LINEAR-TETRAHEDRON DENSITY OF STATES AND THE CHOICE OF THE FINAL STATE

A full-band Monte Carlo table stores band energies at the corners of tetrahedra in k-space. This page derives the density of states of one tetrahedron, turns it into a rule for choosing the state after scattering, and applies the rule to a model of strained SiGe valence bands.

Conventions
- The tetrahedron T has corners k₁ … k₄, k-space volume τ and corner energies sorted as E₁ < E₂ < E₃ < E₄. Differences are written Eᵢⱼ = Eᵢ − Eⱼ, so E₂₁ = E₂ − E₁.
- Inside T the energy E(k) is the linear interpolation of the corner energies.
- g(E) = ∫_T δ(E − E(k)) d³k is the k-volume per unit energy. Division by (2π)³ gives the density of states per unit crystal volume, for one band and one spin state.
- For valence bands, E is the hole energy, counted positive from the band edge into the band.

PROBLEM 1. Geometry of a constant-energy cut

Express volume and energy in T through the interpolation weights. Then relate g(E) to the area of the plane on which E(k) = E.

Solution

Each point of T is k = Σ λᵢkᵢ with λᵢ ≥ 0 and Σ λᵢ = 1. Eliminating λ₁ gives

  k − k₁ = λ₂(k₂ − k₁) + λ₃(k₃ − k₁) + λ₄(k₄ − k₁)
  E − E₁ = λ₂E₂₁ + λ₃E₃₁ + λ₄E₄₁

The determinant of the three edge vectors has magnitude 6τ, so d³k = 6τ dλ₂ dλ₃ dλ₄.

E(k) is linear, so its gradient is constant in T. It is nonzero because the corner energies differ. The layer between the planes E and E + dE has thickness dE/|∇E|. With A(E) the area of the cut,

  g(E) = A(E)/|∇E|

A second relation follows for any piece of the cut with area a. The pyramid over this piece with its apex at corner i has height |E − Eᵢ|/|∇E| and volume v = a|E − Eᵢ|/(3|∇E|). Hence the piece contributes

  a/|∇E| = 3v/|E − Eᵢ|  (1)

to g(E). Problem 4 uses this.

PROBLEM 2. The lowest and the highest interval

Find g(E) for E₁ < E < E₂ and for E₃ < E < E₄.

Solution

Let N(E) be the volume of the part of T with energy below E. Then g = dN/dE.

For E₁ < E < E₂ this part is given by λ₂, λ₃, λ₄ ≥ 0 and

  λ₂E₂₁ + λ₃E₃₁ + λ₄E₄₁ < E − E₁

The condition λ₁ ≥ 0 adds nothing. E₂₁ is the smallest of the three differences, so (λ₂ + λ₃ + λ₄)E₂₁ ≤ E − E₁ < E₂₁, and the sum of the three weights stays below 1.

The region is a small tetrahedron at corner 1. It meets the λⱼ axis at (E − E₁)/Eⱼ₁, so its volume in λ-space is one sixth of the product of these three intercepts. Multiplication by 6τ gives

  N(E) = τ (E − E₁)³/(E₂₁E₃₁E₄₁)

  g(E) = 3τ (E − E₁)²/(E₂₁E₃₁E₄₁)  for E₁ < E < E₂  (2)

For the highest interval, reverse the sign of all energies. Corner 4 becomes the lowest corner, and the same argument gives the volume above E. The density is

  g(E) = 3τ (E₄ − E)²/(E₄₁E₄₂E₄₃)  for E₃ < E < E₄  (3)

PROBLEM 3. The middle interval

Find g(E) for E₂ < E < E₃ and show that the three pieces join smoothly.

Solution

Drop the condition λ₁ ≥ 0 for a moment. The region with λ₂, λ₃, λ₄ ≥ 0 and energy below E is still a tetrahedron with its apex at corner 1, and its volume is still τ(E − E₁)³/(E₂₁E₃₁E₄₁). It now reaches beyond corner 2, out of T. The part with λ₁ < 0 has to be subtracted.

Write λ₁ = −s with s > 0. In this part

  k = k₂ + s(k₂ − k₁) + λ₃(k₃ − k₂) + λ₄(k₄ − k₂)
  E(k) = E₂ + sE₂₁ + λ₃E₃₂ + λ₄E₄₂

with s, λ₃, λ₄ ≥ 0. The condition λ₂ ≥ 0 means λ₃ + λ₄ ≤ 1 + s. It is met because (λ₃ + λ₄)E₃₂ ≤ E − E₂ < E₃₂. So the excess is a tetrahedron at corner 2. The determinant of its three direction vectors again has magnitude 6τ, and its volume is τ(E − E₂)³/(E₂₁E₃₂E₄₂). Subtracting and differentiating,

  g(E) = 3τ [ (E − E₁)²/(E₂₁E₃₁E₄₁) − (E − E₂)²/(E₂₁E₃₂E₄₂) ]  for E₂ < E < E₃  (4)

At E = E₂ the subtracted term and its first derivative vanish. Thus g and dg/dE pass continuously from (2) to (4).

The same argument with reversed energies gives the middle piece as

  g(E) = 3τ [ (E₄ − E)²/(E₄₁E₄₂E₄₃) − (E₃ − E)²/(E₄₃E₃₂E₃₁) ]

Here the subtracted term vanishes with its first derivative at E = E₃, so the join to (3) is smooth as well. The three pieces together integrate to τ, since N runs from 0 to τ.

PROBLEM 4. A middle formula without subtraction, and a point on the cut

Formula (4) divides by E₂₁, which vanishes when two low corners are degenerate. Find a form without this denominator. Use it to draw a final k-point from the cut.

Solution

For E₂ < E < E₃ the plane separates corners 1 and 2 from corners 3 and 4. It crosses four edges, at points P₁₃, P₁₄, P₂₄ and P₂₃, where Pᵢⱼ lies on the edge from i to j. These points, in this order, form a quadrilateral. The diagonal from P₁₄ to P₂₃ divides it into two triangles.

Triangle α = (P₁₃, P₁₄, P₂₃). Take the pyramid with its apex at corner 3.
- The triangle k₃, P₁₃, P₂₃ covers the fraction (E₃ − E)²/(E₃₁E₃₂) of the face 123.
- The height of P₁₄ above this face is the fraction (E − E₁)/E₄₁ of the height of corner 4.
- The pyramid volume is τ times the product of both fractions.

Relation (1) with |E − E₃| gives the contribution 3τ(E − E₁)(E₃ − E)/(E₃₁E₃₂E₄₁).

Triangle β = (P₁₄, P₂₄, P₂₃). Take the apex at corner 2.
- The triangle k₂, P₂₃, P₂₄ covers the fraction (E − E₂)²/(E₃₂E₄₂) of the face 234.
- The height of P₁₄ above this face is the fraction (E₄ − E)/E₄₁ of the height of corner 1.

Relation (1) with |E − E₂| gives the contribution 3τ(E − E₂)(E₄ − E)/(E₃₂E₄₂E₄₁).

The sum is

  g(E) = (3τ/E₄₁) [ (E − E₁)(E₃ − E)/(E₃₁E₃₂) + (E − E₂)(E₄ − E)/(E₃₂E₄₂) ]  (5)

Both terms are positive, and E₂₁ has gone. The derivation of (5) requires E₁ ≤ E₂ < E < E₃ ≤ E₄, so it covers degenerate pairs at either end.

Drawing the point. By Problem 1, equal areas of the cut carry equal k-volume per energy. If the transition rate is constant over the cut, the final k-point is therefore uniform on it.
1. In the middle interval, choose α or β in proportion to the two terms of (5). In the outer intervals the cut is a single triangle.
2. For a triangle with corners a, b, c, draw s and t uniformly from 0 to 1 and set

  k = (1 − √s)a + √s(1 − t)b + √s t c

The step with √s is right because the part of the triangle within the fraction ρ of the way from a to the opposite side holds the fraction ρ² of the area. Setting ρ² = s gives ρ = √s. Along the line at fixed ρ the point is uniform in t.

PROBLEM 5. The weight of a tetrahedron

A carrier scatters to the final energy ε. Find the probability that its final state lies in tetrahedron T, and give a way to draw T without evaluating g for the whole list.

Solution

By Fermi's golden rule, with a squared matrix element |M_T|² that is constant over the cut through T, the rate into T is

  W_T = (2π/ħ) |M_T|² Ω/(2π)³ g_T(ε)

where Ω is the crystal volume. The weight is thus |M_T|² g_T(ε). If |M_T|² is the same for all tetrahedra and bands, it cancels:

  p_T = g_T(ε)/Σ g_T′(ε)  (6)

The sum runs over all tetrahedra of all bands. If one table entry stands for m symmetry copies, its g is multiplied by m, and one of the copies is then chosen with probability 1/m.

Direct choice: draw r uniformly from 0 to 1, add up the p_T in list order, and take the first T at which the running sum exceeds r.

Choice by rejection: write g_T(ε) = G_T h_T with G_T = 3τ/E₄₁. From (2), (5) and (3),

  lowest interval:  h = (ε − E₁)²/(E₂₁E₃₁)
  middle interval:  h = f(ε − E₁)/E₃₁ + (1 − f)(E₄ − ε)/E₄₂, with f = (E₃ − ε)/E₃₂
  highest interval: h = (E₄ − ε)²/(E₄₂E₄₃)

In the outer intervals each factor of the numerator is at most as large as its partner in the denominator. In the middle interval h is a weighted mean of two fractions, neither above 1. So h ≤ 1 throughout.

Propose T in proportion to G_T from the list of tetrahedra with E₁ < ε < E₄, and accept it with probability h_T. Otherwise propose again. An accepted T occurs in proportion to G_T h_T = g_T, as (6) demands. The mean number of proposals per accepted state is Σ G_T/Σ g_T.

PROBLEM 6. Corner energies for strained SiGe

Model the two upper valence bands of a SiGe layer under biaxial strain in the xy plane. Take one cubic k-space cell of edge b = 0.6 nm⁻¹ with a corner at Γ and edges along the positive axes. Compute the corner energies.

Solution

The model is the four-band Luttinger Hamiltonian with a strain splitting Δ, and it leaves out the split-off band. The parameters are assumed: γ₁ = 5, γ₂ = 1, γ₃ = 1.5 and Δ = 40 meV, with the heavy-hole edge at the lower hole energy. All numbers below belong to this model.

In the basis of angular momentum projections 3/2, 1/2, −1/2, −3/2, the hole Hamiltonian has the rows

  ( P + Q,  −S,  R,  0 )
  ( −S*,  P − Q,  0,  R )
  ( R*,  0,  P − Q,  S )
  ( 0,  R*,  S*,  P + Q )

With k in units of b and u = ħ²b²/(2m₀) = 13.7 meV,

  P = Δ/2 + uγ₁(kx² + ky² + kz²)
  Q = −Δ/2 + uγ₂(kx² + ky² − 2kz²)
  S = 2√3 γ₃u(kx − i ky)kz
  R = −u√3 [γ₂(kx² − ky²) − 2iγ₃kxky]

Multiplying out shows that (H − P)² is Q² + |R|² + |S|² times the unit matrix. The trace of H − P is zero, so each sign of the root occurs twice:

  E∓ = P ∓ √(Q² + |R|² + |S|²)

Each band is doubly degenerate. This common factor cancels in (6).

Corner energies in meV, lower band then upper band:

  (0,0,0): 0 and 40
  (1,0,0): 64.0 and 113.2
  (0,0,1): 41.1 and 136.0
  (1,1,0): 85.5 and 228.8
  (1,0,1): 74.8 and 239.5
  (1,1,1): 100.7 and 350.8

The energies do not change when kx and ky are exchanged, so (0,1,0) and (0,1,1) repeat the values of (1,0,0) and (1,0,1).

PROBLEM 7. Choosing the final tetrahedron in strained SiGe

A hole scatters to ε = 80 meV, and its final state lies in the cell of Problem 6. The squared matrix element is taken as the same for all final states. Find the probabilities of the tetrahedra and carry out one draw.

Solution

Divide the cell by the order of the coordinates. This gives six tetrahedra of volume τ = b³/6. Exchange of kx and ky pairs them, which leaves three entries with m = 2:

  A (kx ≥ ky ≥ kz): corners (0,0,0), (1,0,0), (1,1,0), (1,1,1)
  B (kx ≥ kz ≥ ky): corners (0,0,0), (1,0,0), (1,0,1), (1,1,1)
  C (kz ≥ kx ≥ ky): corners (0,0,0), (0,0,1), (1,0,1), (1,1,1)

In both bands the corner energies rise in the order listed. Comparison with ε selects the formula:
- Lower band, A: middle interval, formula (5).
- Lower band, B and C: highest interval, formula (3).
- Upper band, A, B and C: lowest interval, formula (2).

The results are listed as g of one tetrahedron in nm⁻³ eV⁻¹, acceptance h, and probability p of the pair:

  A, lower band: g = 0.707, h = 0.659, p = 44.3 %
  B, lower band: g = 0.484, h = 0.451, p = 30.3 %
  C, lower band: g = 0.298, h = 0.278, p = 18.7 %
  A, upper band: g = 0.0403, h = 0.116, p = 2.5 %
  B, upper band: g = 0.0381, h = 0.110, p = 2.4 %
  C, upper band: g = 0.0290, h = 0.0835, p = 1.8 %

The upper band receives 6.7 % of these events. Rejection needs 2.67 proposals per accepted state on average.

One draw: r = 0.6 lies above the probability of the first entry and below the sum of the first two. The hole goes to B in the lower band. A second random number decides between B and its mirror copy with probability 1/2 each. The cut is a single triangle here, so the formula with √s and t then supplies k.

Had the draw led to A in the lower band, the cut would be a quadrilateral. Triangle α would be taken with probability 36.3 %, and β otherwise.

Role of the strain: for Δ = 0 the square root is 2γ₂u at both (1,0,0) and (0,0,1), and u√(4γ₂² + 12γ₃²) at both (1,1,0) and (1,0,1). A, B and C then have the same corner energies in each band, and (6) gives them equal probabilities. In this model the strain splitting makes A in the lower band 2.37 times as probable as C in the same band.

The density g(E) of one tetrahedron in the lower band is plotted against the hole energy for A, B and C at Δ = 40 meV, together with their common curve at Δ = 0; b = 0.6 nm⁻¹, γ₁ = 5, γ₂ = 1 and γ₃ = 1.5 are held fixed. At ε = 80 meV the strained curves lie in the order A, B, C from top to bottom, while the common curve without strain is close to its upper end.

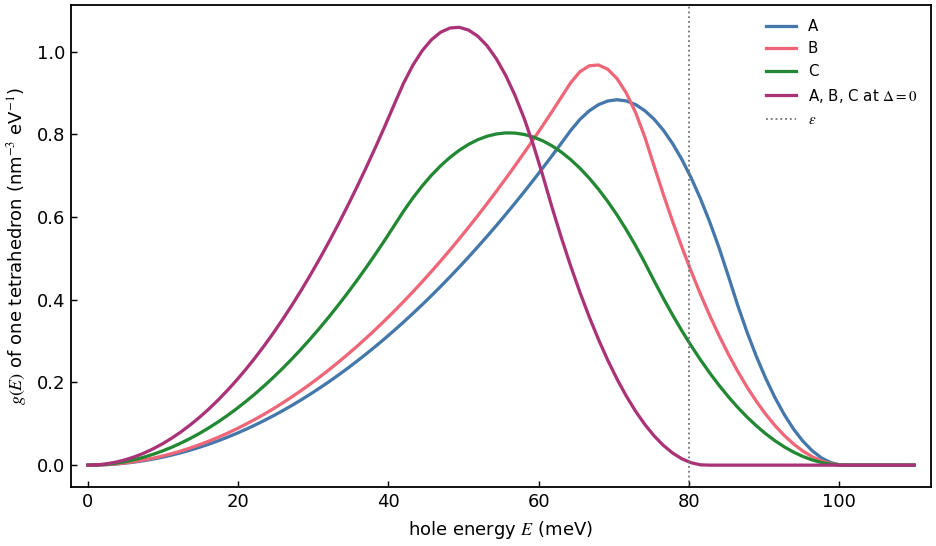

